**Expansion in zone-centre subbands.** The subbands of a quantum well at finite in-plane wavevector $k$ are often computed in a basis of the envelopes found at $k=0$. The Hamiltonian becomes a matrix, which is truncated to the lowest $N$ subbands and diagonalised. The main setting is $N$; the value needed depends on $k$ and on the well width $d$.

A single silicon valley, tilted by 45° and confined by infinitely high walls, has an exact solution to test against (effective-mass model, rough Si masses). With $z$ the growth direction and $C=\hbar^2/2m_0=38.1$ meV nm²,

$$H=C\left(w_{zz}k_z^2+2w_{xz}k\,k_z+w_{zz}k^2\right),\qquad k_z=-i\,\frac{d}{dz},$$

where the inverse masses are $w_{zz}=3.175$ and $w_{xz}=-2.088$ in units of $1/m_0$. The middle term couples basis envelopes of opposite parity.

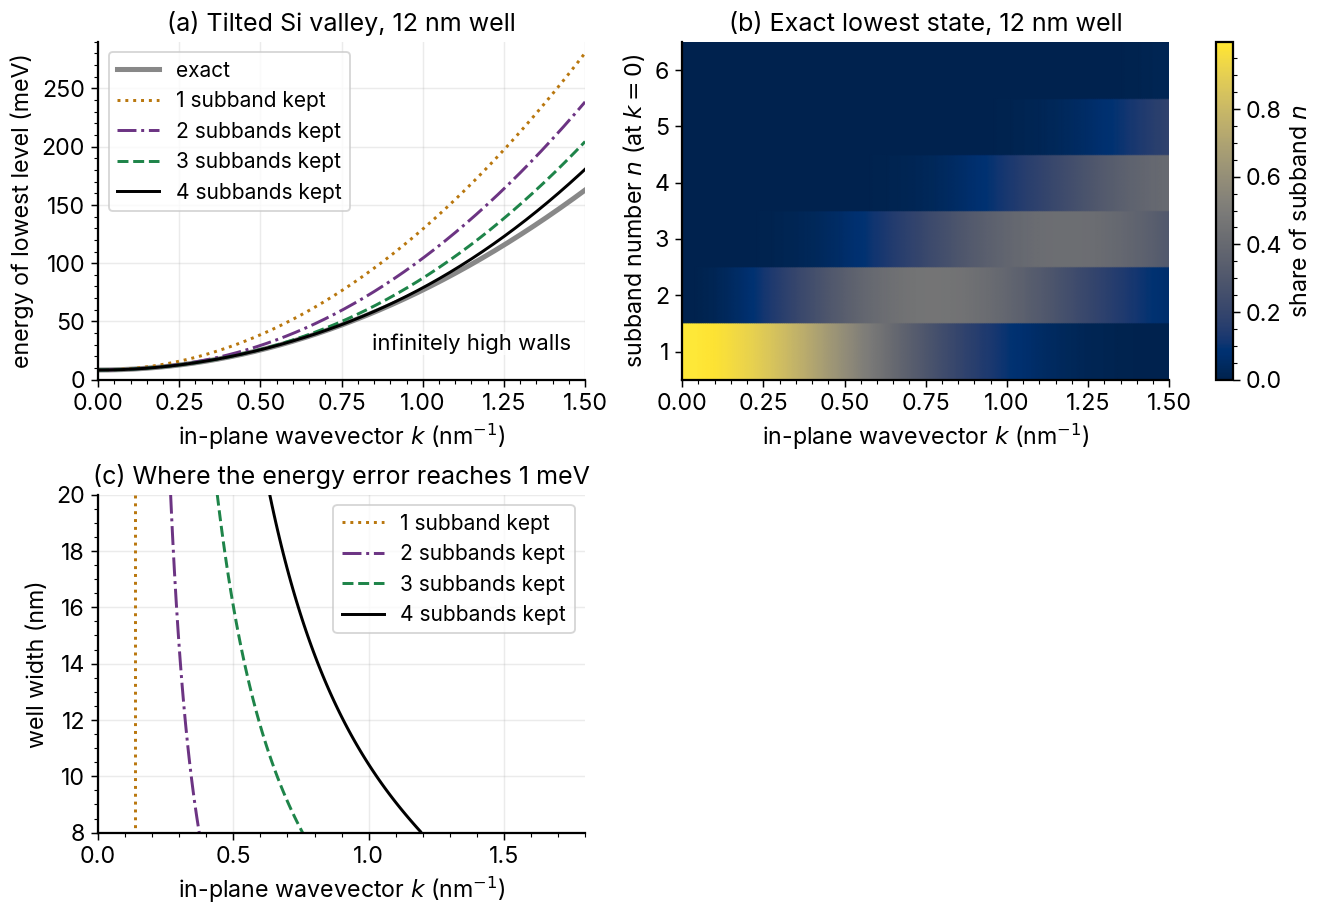

*What the basis must represent.* The exact lowest state is the $k=0$ ground envelope times a phase factor that winds across the well by

$$\theta=\frac{|w_{xz}|}{w_{zz}}\,kd .$$

Once $\theta$ exceeds $\pi$, the weight centres near $n\approx\theta/\pi$. At the right edge of panel (b), $\theta=0.658\times1.5\times12=11.8$, or 3.8 half-turns, which can be compared with the brightest row there.

*Effect of $N$.* The method is variational: in panel (a) each added subband lowers the curve towards the grey one. Convergence is not uniform in $k$, however. A finite matrix for $k_z$ has a largest eigenvalue, so at large $k$ mixing lowers the energy only linearly in $k$. The quadratic coefficient returns to the unmixed $Cw_{zz}$, and every truncated curve eventually leaves the exact parabola.

*Effect of $d$.* Panel (c) marks where the error reaches 1 meV. For $N=1$ the error is

$$C\,\frac{w_{xz}^2}{w_{zz}}\,k^2=(52.3\ \text{meV nm}^2)\,k^2,$$

which does not contain $d$; hence the vertical line. For $N\ge2$ the retained coupling competes with subband spacings that scale as $1/d^2$, and the lines lean. Along the black line, from bottom to top, the well widens by a factor of 2.5 while the limiting $k$ falls by only about 1.9. The tolerated phase winding therefore increases, because a fixed 1 meV is a larger fraction of the confinement energy in a wider well.

*Choosing $N$.* The winding $\theta/\pi$ locates the dominant subbands, but $N$ must extend beyond them. Take the wavevector at which the black line in (c) crosses 12 nm and find it in (b): rows 5 and 6 still look dark, yet the four-subband energy is already wrong by 1 meV. Small omitted components matter because their confinement energy grows as $n^2$. Convergence is therefore best checked by increasing $N$ at the largest $k$ and $d$ required.